\section*{Setting up the slab}

I want a small model of moisture uptake in which a slowly relaxing surface produces an uptake growing as $t^{3/2}$. The test piece is a model moulding-compound slab, 2 mm thick, so its half thickness $h$ is 1 mm. It starts dry and takes up water through its two large faces alone. The diffusivity $D$ is constant, and both faces follow
\begin{equation}
C_s(t)=C_\infty\left(1-e^{-kt}\right).
\end{equation}
I write $M$ for the uptake per unit area of slab, counting both faces, so that $M_\infty=2hC_\infty$. Two dimensionless quantities carry everything:
\begin{equation}
\theta=kt,\qquad \kappa=\frac{kh^2}{D}.
\end{equation}
The ratio $\kappa$ compares the diffusion time $h^2/D$ with the relaxation time $1/k$. I assume $D$ = 5 µm$^2$/s and $1/k$ = 5000 s. These give $\kappa$ = 40, so diffusion is the slower process here.

\section*{First attempt: a few diffusion modes}

I subtract $C_s$ from the concentration and expand the remainder in cosines that vanish on the faces. The mean concentration then becomes a weighted sum of mode amplitudes:
\begin{equation}
\frac{M}{M_\infty}=\sum_{n=0}^{\infty}w_n a_n,\qquad
w_n=\frac{8}{(2n+1)^2\pi^2},\qquad
\lambda_n=\frac{(2n+1)^2\pi^2}{4\kappa}.
\end{equation}
Each amplitude starts at zero and chases the surface value:
\begin{equation}
\frac{da_n}{d\theta}=\lambda_n\left(1-e^{-\theta}-a_n\right),\qquad
a_n=1-\frac{\lambda_n e^{-\theta}-e^{-\lambda_n\theta}}{\lambda_n-1}.
\end{equation}
If some $\lambda_n=1$, I take the limit of this expression.

For small $\theta$ one mode gives $a_n\simeq\lambda_n\theta^2/2$. Since $w_n\lambda_n=2/\kappa$ for every $n$, keeping $N$ modes gives
\begin{equation}
\frac{M}{M_\infty}\simeq\frac{N\theta^2}{\kappa}.
\end{equation}
The power is two, and the coefficient grows without bound as I add modes. More generally, a finite set of sites or modes with constant rates, driven by this surface, has a solution that is analytic at $t=0$. Its power series contains integer powers alone, so it cannot give $t^{3/2}$. I therefore keep a continuum.

\section*{The half-line model: one relaxing variable and a continuum}

I replace each half of the slab by a half-line, $x\ge0$, fed at $x=0$ by the single relaxing variable $C_s$. A unit step of surface concentration puts $2\sqrt{Dt/\pi}$ into a half-line per unit area. Diffusion is linear, so I add up the steps that make $C_s$. The uptake per face is
\begin{equation}
m(t)=\int_0^t C_\infty k e^{-k\tau}\,2\sqrt{\frac{D(t-\tau)}{\pi}}\,d\tau .
\end{equation}
Differentiating with respect to $t$ and substituting $u=\sqrt{k(t-\tau)}$ turns the rate into a Dawson function:
\begin{equation}
\frac{dm}{dt}=2C_\infty\sqrt{\frac{Dk}{\pi}}\;F(\sqrt{kt}),\qquad
F(y)=e^{-y^2}\int_0^y e^{u^2}du .
\end{equation}
The definition gives $F'=1-2yF$. With $y=\sqrt{\theta}$, so that $d\theta=2y\,dy$, the rate integrates at once. Two faces contribute $2m$, and dividing by $2hC_\infty$ gives the closed form
\begin{equation}
\frac{M}{M_\infty}=\frac{2}{\sqrt{\pi\kappa}}\left[\sqrt{\theta}-F(\sqrt{\theta})\right].
\end{equation}

Now I expand $F(y)=y-\tfrac23y^3+\tfrac4{15}y^5-\dots$. The square-root terms cancel, leaving
\begin{equation}
\frac{M}{M_\infty}=\frac{4k}{3h}\sqrt{\frac{D}{\pi}}\;t^{3/2}\left(1-\frac25kt+\dots\right).
\end{equation}
The leading term is the three-halves law. Its origin is visible in the convolution: the surface concentration rises linearly at first, and each small step then spreads inward with a square-root uptake.

\section*{Where the curve bends}

The same model gives the sigmoidal shape. The rate is proportional to $F$, which starts at zero, rises, and returns to zero at large argument. At any stationary point with $y>0$, $F''=-2F<0$, so each such point is a maximum and there can be just one. The inflection of the uptake curve therefore satisfies
\begin{equation}
2y_*F(y_*)=1,\qquad t_*=\frac{y_*^2}{k}.
\end{equation}
I find $kt_*$ = 0.854, hence $t_*$ = 4270 s for the assumed relaxation time. At that moment the model has taken up 6.83 \% of $M_\infty$. When I locate the inflection from the mode series of the finite slab instead, I get $kt_*$ = 0.854.

\section*{Comparison with the finite slab}

The two half-lines ignore each other, whereas the halves of the slab meet at the midplane. To see what this costs, I use the image form of the slab's fractional response to a unit surface step:
\begin{equation}
S(t)=\frac{2\sqrt{Dt}}{h}\left[\frac1{\sqrt\pi}+2\sum_{n=1}^{\infty}(-1)^n\,\mathrm{ierfc}\!\left(\frac{nh}{\sqrt{Dt}}\right)\right],
\end{equation}
where $\mathrm{ierfc}(z)=e^{-z^2}/\sqrt\pi-z\,\mathrm{erfc}(z)$. The sum alternates with decreasing terms, so its first term bounds it. The bound increases with time, and the weights $ke^{-k\tau}$ integrate to less than one. The relaxing surface therefore inherits it:
\begin{equation}
0\le\left(\frac{M}{M_\infty}\right)_{\text{half-lines}}-\left(\frac{M}{M_\infty}\right)_{\text{slab}}
\le4\sqrt{\frac{Dt}{\pi h^2}}\;e^{-h^2/(Dt)} .
\end{equation}
As $t\to0$ the right side vanishes faster than any power of $t$. The slab thus has the same three-halves coefficient as the half-line model.

For numbers I sum the slab modes in a form that converges faster. Using $\sum w_n=1$,
\begin{equation}
\frac{M}{M_\infty}=1-e^{-\theta}-\sum_{n=0}^{\infty}w_n\frac{e^{-\theta}-e^{-\lambda_n\theta}}{\lambda_n-1}.
\end{equation}
The uptakes below are percentages of $M_\infty$.

\begin{center}
\begin{tabular}{lllll}
$t$ (s) & $kt$ & $t^{3/2}$ law & half-lines & slab\\ \hline
500 & 0.100 & 0.376 & 0.362 & 0.362\\
5000 & 1 & 11.9 & 8.24 & 8.24\\
200000 & 40 & 3010 & 111 & 92.7
\end{tabular}
\end{center}

In the first two rows the half-line model follows the slab, while the pure power law drifts upward because $kt$ is no longer small. In the last row the half-lines exceed full saturation: they have no midplane and keep filling. The power law thus needs two conditions, $kt\ll1$ and $Dt\ll h^2$. With $\kappa$ above one, the first is the tighter of the two.

The three uptake curves start together, the power law pulls away from the other two as $t$ approaches $1/k$, and the half-lines part from the slab only as $t$ approaches $h^2/D$. Both axes are logarithmic, and the vertical lines mark these two times. The parameters are held at $D$ = 5 µm$^2$/s, $1/k$ = 5000 s and $h$ = 1 mm.

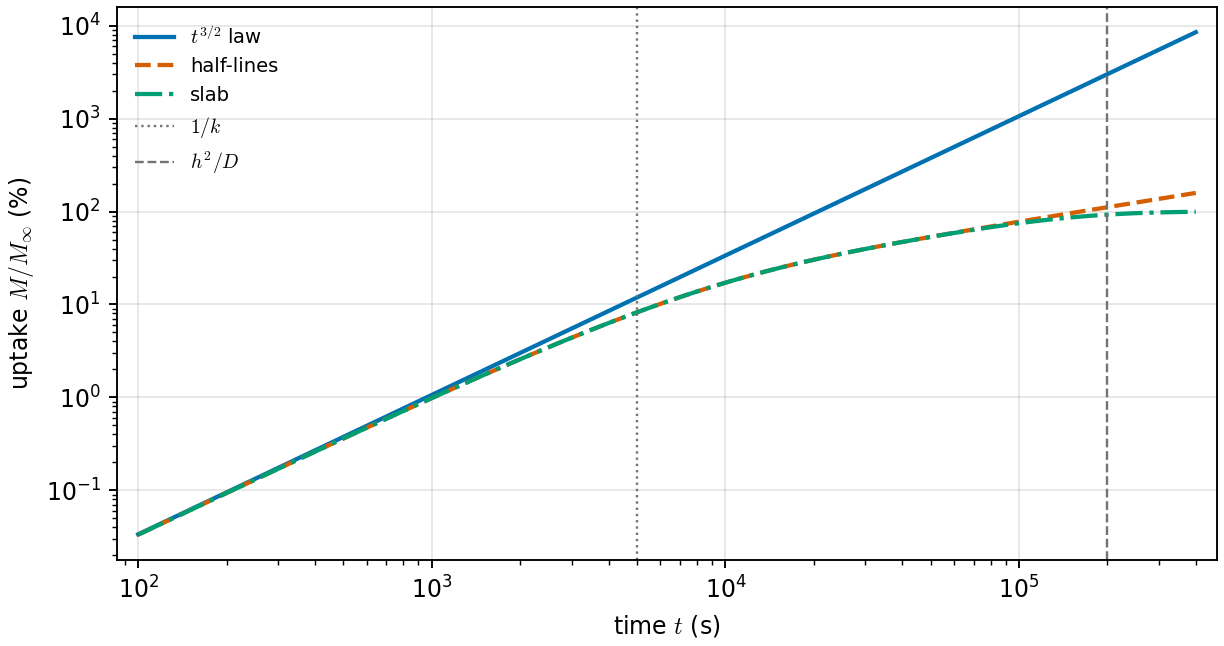

\section*{The opposite limit}

The general statement also covers $\kappa\ll1$, where relaxation is the slow step. Here every $\lambda_n$ is large. For $\lambda_0>1$, each fraction in the last series lies between zero and $1/(\lambda_0-1)$, so
\begin{equation}
0\le1-e^{-kt}-\frac{M}{M_\infty}\le\frac{1}{\lambda_0-1}=\frac{4\kappa}{\pi^2-4\kappa}.
\end{equation}
The bound holds at all times and goes to zero with $\kappa$, which proves $M/M_\infty\to1-e^{-kt}$. In this limit a single well-mixed site that follows the surface is enough.

As a check I assume a second slab with $\kappa$ = 0.02 and evaluate it at $kt=1$. The series gives 62.96 \%, against 63.21 \% from the exponential. The difference lies below the bound of 0.817 percentage points.

The three-halves onset survives in this second slab, but it is confined to $Dt\ll h^2$, that is $kt\ll\kappa$. As $\kappa$ shrinks, that window closes towards $kt=0$, and the curve outside it approaches the plain exponential. The two parts of the result are therefore compatible: one takes $t\to0$ at fixed $\kappa$, the other takes $\kappa\to0$ at fixed $kt$.